# APBE coefficients from the semiclassical atom

## Premises

Hartree atomic units are used unless eV is written. For a spin-unpolarised density $n$, define

$$k_F=(3\pi^2n)^{1/3},\quad e_x=-\frac{3k_Fn}{4\pi},\quad s=\frac{|\nabla n|}{2k_Fn},\quad t^2=\frac{\pi k_F}{4}s^2 .$$

The APBE gradient functional has the exchange energy density $e_xF$, with $F=1+\kappa-\kappa/(1+\mu s^2/\kappa)$ and $\kappa$ fixed. Its correlation energy density exceeds that of the local density approximation (LDA) by $\beta nt^2+O(t^4)$. Three premises fix $\mu$ and $\beta$:

1. For neutral closed-shell atoms of nuclear charge $Z$, beyond-LDA exchange is modelled by $\Delta E_x=\Delta C\,Z+DZ^{2/3}$.
2. The second-order gradient expansion must reproduce the reference (Fock) value of $\Delta C$, the model's leading coefficient in the semiclassical limit $Z\to\infty$.
3. The uniform gas must keep its LDA linear response.

## Result

Let $\Delta C_r$ belong to reference exchange and $\Delta C_G$ to the gradient expansion with $\mu_G=10/81$, on the same densities. Then

$$\mu=\mu_G\frac{\Delta C_r}{\Delta C_G},\qquad \beta=\frac{3\mu}{\pi^2}.$$

Independent standard errors $\sigma_C$ in both coefficients give, to first order,

$$\frac{\sigma_\mu}{\mu}=\frac{\sigma_\beta}{\beta}=\sigma_C\sqrt{\Delta C_r^{-2}+\Delta C_G^{-2}} .$$

An atomisation energy $A=E_{\rm atoms}-E_{\rm molecule}$ at fixed geometry, equal to $A_0$ at $(\mu_0,3\mu_0/\pi^2)$, becomes to first order

$$A=A_0+g(\mu-\mu_0),\qquad g=\partial_\mu A+\frac{3}{\pi^2}\partial_\beta A .$$

## Data

The values are made for the exercise, so the results belong to the model. All errors are assumed independent. The atomic entries $y=\Delta E_x/Z$ have an assumed standard error $\sigma$ = 0.0003.

| $Z$ | $y$, reference | $y$, gradient expansion |
|---|---|---|
| 12 | -0.1168 | -0.0574 |
| 20 | -0.1340 | -0.0647 |
| 38 | -0.1513 | -0.0730 |
| 56 | -0.1597 | -0.0769 |

The molecular entries refer to $\mu_0$ = 0.22, with assumed standard errors $\sigma_0$ = 0.01 eV in $A_0$ and $\sigma_g$ = 0.1 eV in $g$.

| Molecule | $A_0$ (eV) | $g$ (eV) |
|---|---|---|
| N₂ | 10.55 | −3.9 |
| H₂O | 10.16 | −2.4 |

## Inferred values

Least squares gives $\Delta C_r$ = -0.2239 and $\Delta C_G$ = -0.1062, each ± 0.0008. Hence

**$\mu$ = 0.260 ± 0.002 and $\beta$ = 0.0792 ± 0.0006.**

The atomisation energies fall to 10.392 ± 0.014 eV for N₂ and 10.063 ± 0.012 eV for H₂O.

## Proof

**Exchange.** Since $F=1+\mu s^2+O(s^4)$, the gradient expansion gives $\Delta E_x=\mu\int e_xs^2\,d^3r$, linear in $\mu$ at fixed density. Its coefficient of $Z$ is therefore $(\mu/\mu_G)\Delta C_G$. Equating this to $\Delta C_r$ gives $\mu$.

**Correlation.** For a weak modulation of the uniform gas, the beyond-LDA energy density to second order in the amplitude is

$$\mu e_xs^2+\beta nt^2=\frac{nk_Fs^2}{4}\left(\pi\beta-\frac{3\mu}{\pi}\right).$$

Premise 3 makes it vanish, which gives $\beta$.

**Fit.** With $x=Z^{-1/3}$, premise 1 reads $y=\Delta C+Dx$. For $N$ points with mean $\bar x$ and $S=\sum_i(x_i-\bar x)^2$, least squares yields $D=\sum_i(x_i-\bar x)y_i/S$ and

$$\Delta C=\bar y-D\bar x=\sum_iw_iy_i,\qquad w_i=\frac1N-\frac{\bar x(x_i-\bar x)}{S}.$$

Both sets of atomic entries lie close to their fitted straight lines when $y$ is plotted against $x$. The lines reach $x=0$ at $\Delta C_r$ = -0.2239 and $\Delta C_G$ = -0.1062, whose ratio 2.11 is $\mu/\mu_G$. The four atoms cover only $x$ = 0.26 to 0.44, so both intercepts rest on an extrapolation longer than the range of the data.

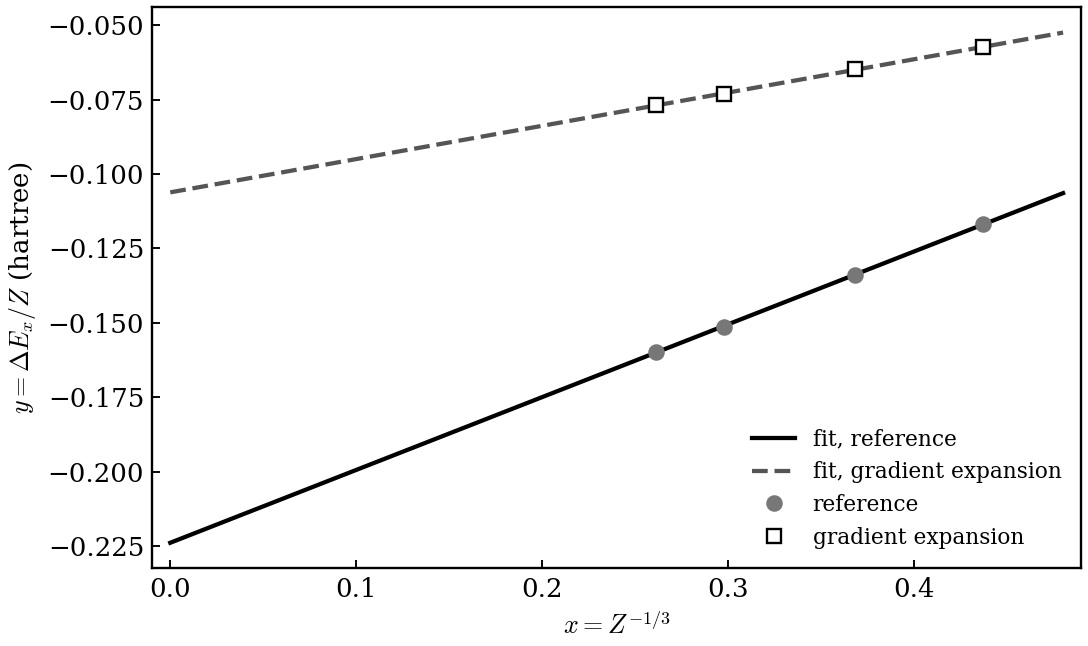

**Errors.** Because $\sum_i(x_i-\bar x)=0$,

$$\sigma_C^2=\sigma^2\sum_iw_i^2=\sigma^2\left(\frac1N+\frac{\bar x^2}{S}\right),$$

so extrapolation to $x=0$ amplifies $\sigma$ by 2.58. Adding the two terms of

$$\frac{\delta\mu}{\mu}=\frac{\delta\beta}{\beta}=\frac{\delta\Delta C_r}{\Delta C_r}-\frac{\delta\Delta C_G}{\Delta C_G}$$

in quadrature gives the stated errors. They are conditional on premise 1: an additional term $bZ\ln Z$ in $\Delta E_x$ shifts the fitted $\Delta C$ by $b\sum_iw_i\ln Z_i$ = 6.27 $b$.

**Atomisation.** Each self-consistent energy is stationary in its normalised orbitals, so its derivatives with respect to $\mu$ and $\beta$ are taken at fixed orbitals. The chain rule along $\beta=3\mu/\pi^2$ gives $g$. Varying $A_0$, $g$ and $\mu$ independently gives

$$\sigma_A^2=\sigma_0^2+(\mu-\mu_0)^2\sigma_g^2+g^2\sigma_\mu^2 .$$